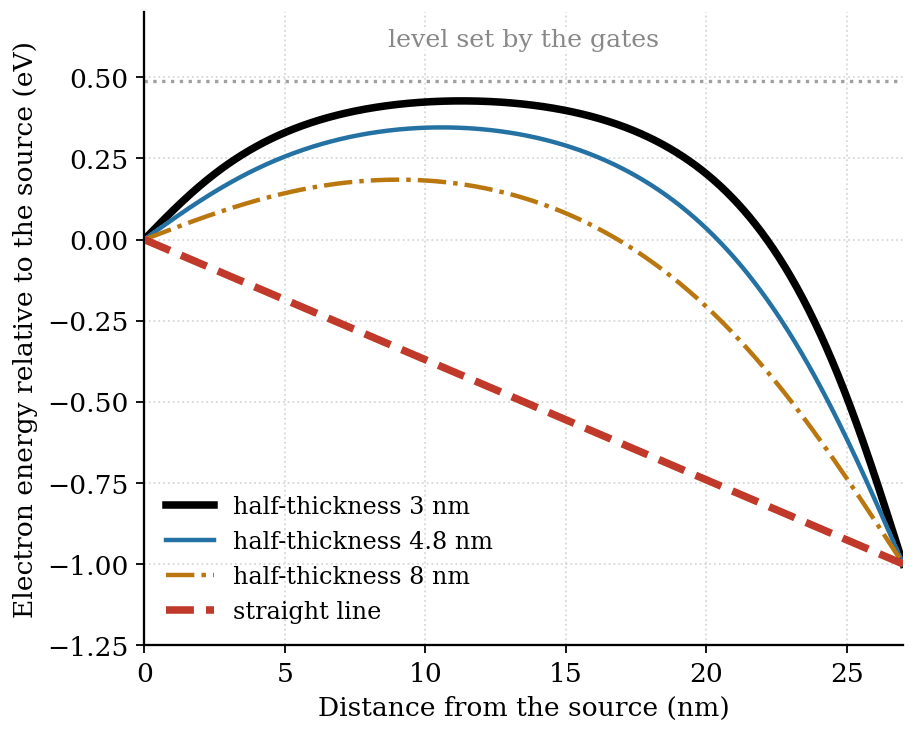

The curves give the energy of an electron on the mid-plane of a double-gate transistor, calculated for an undoped body with a permittivity close to that of gallium nitride. The transistor is off, and the few mobile electrons are neglected, so the body contains no charge at all. Yet each solid or dash-dotted curve rises to a barrier between source and drain. What holds it up?

Read the blue and orange curves at the vertical grid lines, to about 0.01 eV. Beside each energy, note the gap $g$, the distance down from the dotted gate level at 0.49 eV.

| $x$ (nm) | blue (eV) | blue $g$ (eV) | orange (eV) | orange $g$ (eV) |
|---|---|---|---|---|
| 0 | 0.00 | 0.49 | 0.00 | 0.49 |
| 5 | 0.26 | 0.23 | 0.14 | 0.35 |
| 10 | 0.35 | 0.14 | 0.18 | 0.31 |
| 15 | 0.29 | 0.20 | *read it* | *work it out* |
| 20 | 0.03 | 0.46 | −0.21 | 0.70 |
| 25 | −0.61 | 1.10 | −0.74 | 1.23 |

The orange row at 15 nm is yours to fill in; the test below needs it.

**A ratio hidden in the gaps**

For any inner row, add the gaps of its two neighbours and divide by its own gap:

$$R=\frac{g(x-5\text{ nm})+g(x+5\text{ nm})}{g(x)}$$

If the gap changed along a straight line, as it does for the red dashes, $R$ would be exactly 2. Any excess over 2 measures how strongly the curve bends downward, per unit of gap.

For blue, $R=0.43/0.14\approx3.1$ at 10 nm and $0.60/0.20=3.0$ at 15 nm. The two agree within the reading error, since a slip of 0.01 eV in the smallest gap alone shifts the first ratio by about 0.2. Now do the same for orange. Your reading enters the numerator at 10 nm and the denominator at 15 nm, and both ratios should come out near 2.5.

So in the middle of the channel the bending is proportional to the gap. The gentle top and the steepening descent towards the drain obey one rule: the farther the curve lies below the gate level, the harder it bends.

**Why the barrier exists**

Without charge, the electron energy $E$ obeys Laplace's equation,

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}=0,$$

where $x$ runs along the channel and $z$ across it, towards the gates. A downward bend along $x$ must be paid for by an equal upward bend along $z$. The gates supply it: they sit at a higher electron energy than the mid-plane, so the energy climbs on the way to either of them. The top of each curve is therefore a saddle point, a maximum along the channel and a minimum across it. A peak in both directions would need charge.

The proportionality follows if the cross-section keeps its shape from one $x$ to the next and only its size changes. Twice the gap then means twice the bend across, and so twice the bend along:

$$\frac{\partial^2E}{\partial x^2}=-\frac{g}{\lambda^2},\qquad R=2\cosh\!\left(\frac{5\text{ nm}}{\lambda}\right).$$

The length $\lambda$ tells how far the influence of source and drain reaches into the channel. From $R\approx3.0$, blue has $\lambda\approx5$ nm; from $R\approx2.5$, orange has about 7 nm. Going from a half-thickness of 4.8 nm to 8 nm has roughly halved the excess over 2. The mid-plane lies farther from the gates, the same gap buys less bending, and the barrier sinks.

**Where the rule loosens**

At 20 nm the ratios drop to about 2.8 for blue and 2.3 for orange, and at 5 nm they are similarly low. The contacts cause this: source and drain each impose a single energy across the whole thickness of the body, so near them the cross-section cannot have the shape it takes in mid-channel. It needs some distance to settle, and only then does a single $\lambda$ describe the curve.

Cost: the calculation behind this needed 0.14 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
